# Measuring a volume with a clock

The inner volume of a gauge can be found by filling it with water and weighing the water. It can also be found with the gauge kept dry, by timing how fast a trace gas leaves.

Take a side pipe, or leg, of length $L=20$ cm and cross-section $A=\pi$ cm², with the gauge at its closed end. The other end opens into a line of flowing nitrogen that sweeps away any methane arriving there. Total pressure stays constant, so the quantity to follow is the methane density, which escapes by diffusion with diffusivity $D$. In each decay mode it falls as $e^{-t/\tau}$.

## Volume from time

Within the leg, a mode has the profile $\sin(x/\ell)$, where $x$ is the distance from the open end and $\ell=\sqrt{D\tau}$. The gauge, assumed well mixed, loses methane only as fast as the leg carries it away:

$$\frac{V}{\tau}\sin\frac{L}{\ell}=\frac{AD}{\ell}\cos\frac{L}{\ell}
\quad\Rightarrow\quad V=A\ell\cot\frac{L}{\ell}.$$

The figure draws this relation for the two slowest modes, with $D=250$ cm²/s, a rough value for 1 Torr and 400 K.

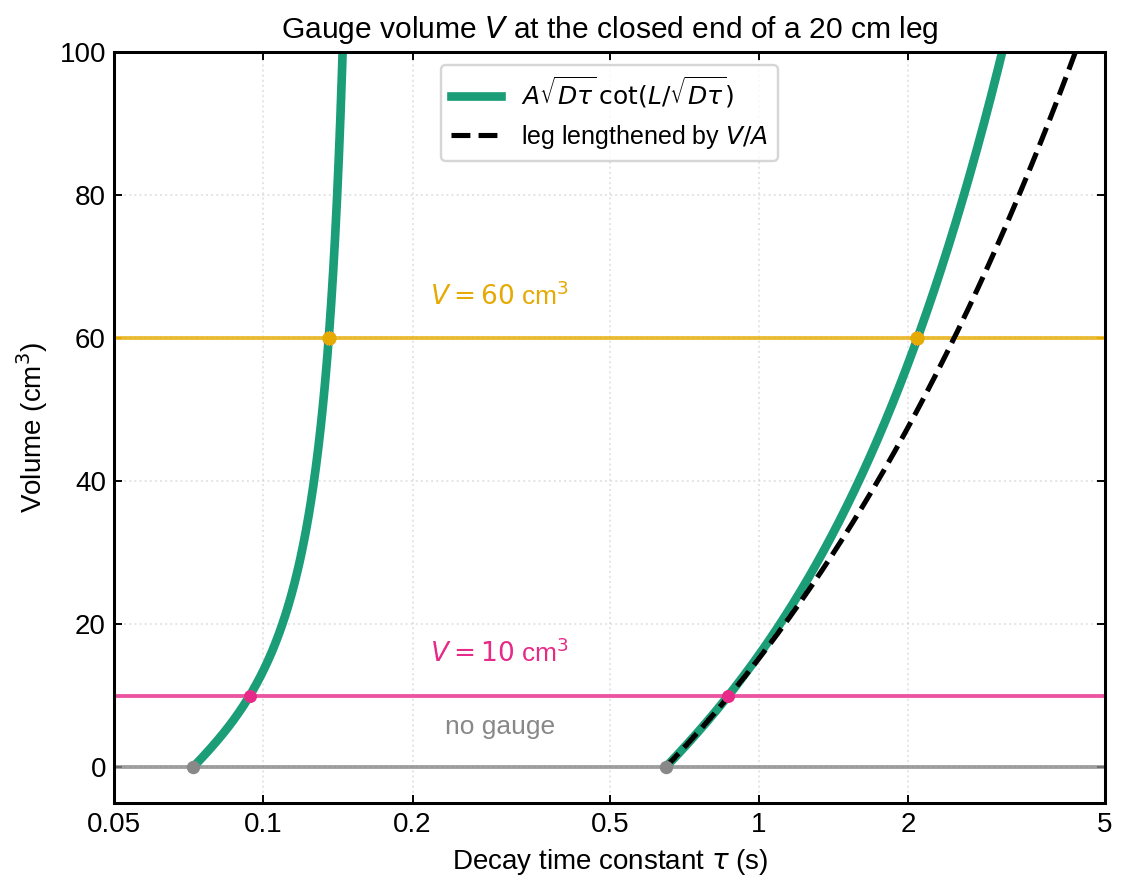

Each coloured horizontal line meets the green curves twice, so one gauge has two time constants here. The left one belongs to a part of the signal that soon dies out. Wait for that, and the remaining decay selects the right-hand curve.

Suppose this late decay has $\tau=2$ s. Go up from 2 on the time axis to the green curve and read the volume at the left. On the way you cross the dashed curve, about 9 cm³ lower. It treats the gauge as an extra piece of pipe with the same cross-section. Methane would have to diffuse along that extra pipe, whereas in the gauge it is already mixed. The pipe therefore empties more slowly than a gauge of equal volume, and less of it is needed to produce the same 2 s.

## Removing the diffusivity

The volume depends on $D$ and $\tau$ only through their product. An error of 10% in $D$ therefore does the same harm as an error of 10% in the timing. At 2 s the green curve is steep enough to turn this into roughly 8 cm³.

A second timing removes the problem. Close the leg with a flat plate instead of the gauge, and measure the late time constant $\tau_0$, marked by the right-hand grey dot. Without a gauge $L/\sqrt{D\tau_0}=\pi/2$, so under the same conditions

$$q=\frac{L}{\sqrt{D\tau}}=\frac{\pi}{2}\sqrt{\frac{\tau_0}{\tau}},\qquad \frac{V}{AL}=\frac{\cot q}{q}.$$

Insert 2 s and the time at the grey dot: the result should match your reading from the green curve. The diffusivity has dropped out. Two times and the dimensions of the leg now give the volume that the water would have given.